\section{Response of a delayed infiltration to its conditions}

Diethylzinc vapour enters a model polymer film that carries pyridine groups. Each group binds one molecule weakly and releases it again. The film occupies $0<x<L$, is exposed at $x=0$, rests on an impermeable substrate at $x=L$ and is empty at first. From $t=0$ the mobile concentration at the exposed face is held at $c_s$.

\textbf{Question.} Four changes are made, one at a time:
\begin{enumerate}
\item[(a)] the density $N$ of pyridine groups is doubled;
\item[(b)] the rate constants of binding and release are both halved;
\item[(c)] the vapour pressure is raised so that $c_s$ doubles;
\item[(d)] the film is warmed from 350 K to 360 K, with the pressure readjusted to keep $c_s$ fixed.
\end{enumerate}
How do the delay at the substrate, the saturated uptake and the uptake in a short pulse respond?

\subsection*{The governing result}

Let $c$ and $b$ be the numbers of mobile and bound molecules per volume of film. The mobile species has a constant diffusivity $D$, and bound molecules do not move. Then
\begin{equation}
\frac{\partial}{\partial t}(c+b)=D\frac{\partial^2 c}{\partial x^2},\qquad
\frac{\partial b}{\partial t}=k_{\rm on}c(N-b)-k_{\rm off}b .
\label{eq:balance}
\end{equation}
With $K=k_{\rm on}/k_{\rm off}$, local equilibrium gives $b=NKc/(1+Kc)$. For dilute filling, $Kc\ll1$, this becomes $b=NKc$, and the balance reduces to
\begin{equation}
\frac{\partial c}{\partial t}=D_{\rm eff}\frac{\partial^2 c}{\partial x^2},\qquad
D_{\rm eff}=\frac{D}{R},\qquad R=1+NK .
\label{eq:deff}
\end{equation}
At saturation $c=c_s$ throughout, so the uptake per area is
\begin{equation}
M_\infty=R\,c_sL .
\label{eq:uptake}
\end{equation}

Define the delay at depth $x$ as $u(x)=\int_0^\infty[1-c(x,t)/c_s]\,dt$. Integrating the first part of \eqref{eq:balance} over time requires the initial and final contents alone:
\begin{equation}
D\,u''=-\frac{c_s+b_s}{c_s},\qquad u(0)=0,\quad u'(L)=0,
\end{equation}
where $b_s=NKc_s/(1+Kc_s)$ is the final bound concentration. The solution at the substrate is
\begin{equation}
\tau=u(L)=\frac{L^2}{2D}\left(1+\frac{NK}{1+Kc_s}\right)
\;\longrightarrow\;\frac{RL^2}{2D}=\frac{L^2}{2D_{\rm eff}}
\quad (Kc_s\ll1).
\label{eq:delay}
\end{equation}
Trapping therefore multiplies the delay and the saturated uptake by the same factor $R$.

For a pulse of duration $t_p$ that ends before the substrate is reached, the film is treated as a half-space. Equation \eqref{eq:deff} then gives $c=c_s\,{\rm erfc}[x/(2\sqrt{D_{\rm eff}t})]$. The uptake per area is the integral of $Rc$:
\begin{equation}
m=2Rc_s\sqrt{\frac{D_{\rm eff}t_p}{\pi}}
=2c_s\sqrt{\frac{RDt_p}{\pi}} .
\label{eq:pulse}
\end{equation}
The penetration depth scales as $R^{-1/2}$, while the content at a given $c$ scales as $R$. Their product leaves $R^{1/2}$.

\subsection*{Prediction by reasoning}

\textbf{(a) More pyridine groups.} Every mobile molecule is accompanied by more bound ones. The substrate waits longer, and the film finally holds more. The common factor is
\begin{equation}
\frac{1+2NK}{1+NK}=2-\frac{1}{1+NK},
\end{equation}
which lies between 1 and 2 and approaches 2 for strong trapping. The pulse uptake rises by the square root of this factor, although the pulse penetrates less deeply.

\textbf{(b) Slower exchange.} The ratio $K$ is unchanged, so the saturated uptake is unchanged. The delay is unchanged too, and for this conclusion local equilibrium is not needed: equation \eqref{eq:delay} followed from the initial and final contents. The pulse uptake is unchanged as long as exchange remains fast. For dilute filling, \eqref{eq:balance} reads $\partial b/\partial t=-k_{\rm off}(b-NKc)$, so the time to compare with the pulse is $1/k_{\rm off}$.

\textbf{(c) Higher pressure.} In the dilute limit the equations are linear. Doubling $c_s$ doubles both uptakes and leaves the delay unchanged. At finite filling, \eqref{eq:delay} predicts a shorter delay, because the sites take up less than twice as many molecules.

\textbf{(d) Warming.} Let $K\propto\exp(E_b/k_BT)$ and $D\propto\exp(-E_D/k_BT)$, with constant positive energies and prefactors. Warming weakens trapping and speeds up mobile diffusion, and both shorten the delay. With $\beta=1/(k_BT)$,
\begin{equation}
\frac{d\ln\tau}{d\beta}=E_D+\frac{NK}{1+NK}E_b,\qquad
\frac{d\ln m}{d\beta}=\frac12\left(\frac{NK}{1+NK}E_b-E_D\right).
\label{eq:thermal}
\end{equation}
The saturated uptake falls, since it contains $R$ but not $D$. In the pulse uptake the two effects oppose each other. If $E_b<E_D$, the second derivative in \eqref{eq:thermal} is negative for every $NK$, and warming raises the pulse uptake.

\subsection*{Prediction by calculation}

The model film has $L=$ 200 nm and the pulse lasts 0.5 s. The following parameters are assumed for the model at 350 K:
\begin{center}
\begin{tabular}{ll}
$N$ & 10²¹ $\mathrm{cm^{-3}}$\\
$k_{\rm on}$ & 2 × 10⁻¹⁷ $\mathrm{cm^3\,s^{-1}}$\\
$k_{\rm off}$ & 1000 $\mathrm{s^{-1}}$\\
$D$ & 10⁻¹⁰ $\mathrm{cm^2\,s^{-1}}$\\
$c_s$ & 10¹⁸ $\mathrm{cm^{-3}}$\\
$E_b$ & 0.4 eV\\
$E_D$ & 0.5 eV
\end{tabular}
\end{center}

They give $NK=$ 20, $R=$ 21 and $Kc_s=$ 0.0200. Without trapping the delay would be 2 s; with trapping it is $\tau=$ 42 s. The saturated uptake is $M_\infty=$ 4.20 × 10¹⁴ $\mathrm{cm^{-2}}$, and the pulse delivers $m=$ 3.66 × 10¹³ $\mathrm{cm^{-2}}$.

For change (d), $NK$ falls to 13.8 and $D$ rises by a factor of 1.58. Using the initial slope in \eqref{eq:thermal} over the whole temperature step estimates the delay ratio as 0.444; the full expression gives 0.446.

Equations \eqref{eq:uptake}, \eqref{eq:delay} and \eqref{eq:pulse}, in their dilute forms, yield these ratios of new to old values:
\begin{center}
\begin{tabular}{lccc}
Change & $\tau'/\tau$ & $M_\infty'/M_\infty$ & $m'/m$\\
\hline
(a) $N$ doubled & 1.95 & 1.95 & 1.40\\
(b) both rate constants halved & 1 & 1 & 1\\
(c) $c_s$ doubled & 1 & 2 & 2\\
(d) warming at fixed $c_s$ & 0.446 & 0.707 & 1.06
\end{tabular}
\end{center}

The signs agree with the reasoning in every row. In (a) the delay grows to 82 s; in (d) it drops to 18.7 s, less than half its original value. Warming thus shortens the exposure at the cost of saturated uptake, whereas the pulse uptake rises because $E_b<E_D$ in this model.

How strongly does each quantity respond as the film is warmed? The figure shows the dilute-limit delay, saturated uptake and pulse uptake against temperature, each divided by its value at 350 K, with $c_s=$ 10¹⁸ $\mathrm{cm^{-3}}$, $N=$ 10²¹ $\mathrm{cm^{-3}}$, $L=$ 200 nm and $t_p=$ 0.5 s held fixed. The delay falls most steeply and the saturated uptake more gently, while the pulse uptake rises only slightly.

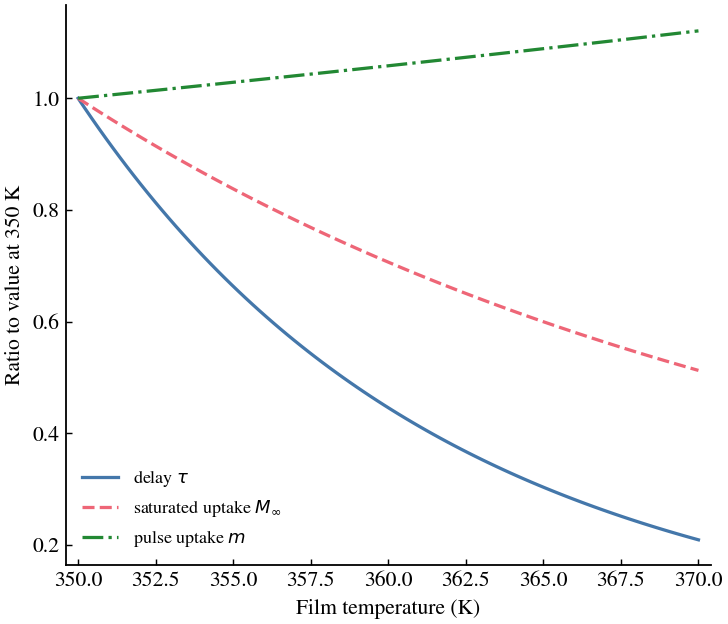

Two premises can be checked with the same numbers. In (b), $1/k_{\rm off}$ grows from 1 ms to 2 ms and stays far below the pulse duration. The half-space profile reaches deepest in (d), where its value at $x=L$ at the end of the pulse is 9.4 × 10⁻¹⁰ $c_s$.

The effect of finite filling in (c) follows from the full form of \eqref{eq:delay}. Doubling $c_s$ multiplies the delay by
\begin{equation}
\frac{1+NK/(1+2Kc_s)}{1+NK/(1+Kc_s)} ,
\end{equation}
which equals 0.982. The delay therefore shortens by 1.8\,\%. The saturated uptake, $(c_s+b_s)L$, rises by twice the same ratio, a factor of 1.96 instead of 2.

The four responses separate the roles of the parameters. Site density and binding strength act through $R$, on delay and saturated uptake alike. Mobile diffusivity acts on the delay but not on the saturated uptake. In the dilute limit the surface concentration does the reverse. Dividing \eqref{eq:uptake} by the dilute form of \eqref{eq:delay} shows this directly:
\begin{equation}
\frac{M_\infty}{\tau}=\frac{2Dc_s}{L},
\end{equation}
a ratio from which trapping has cancelled.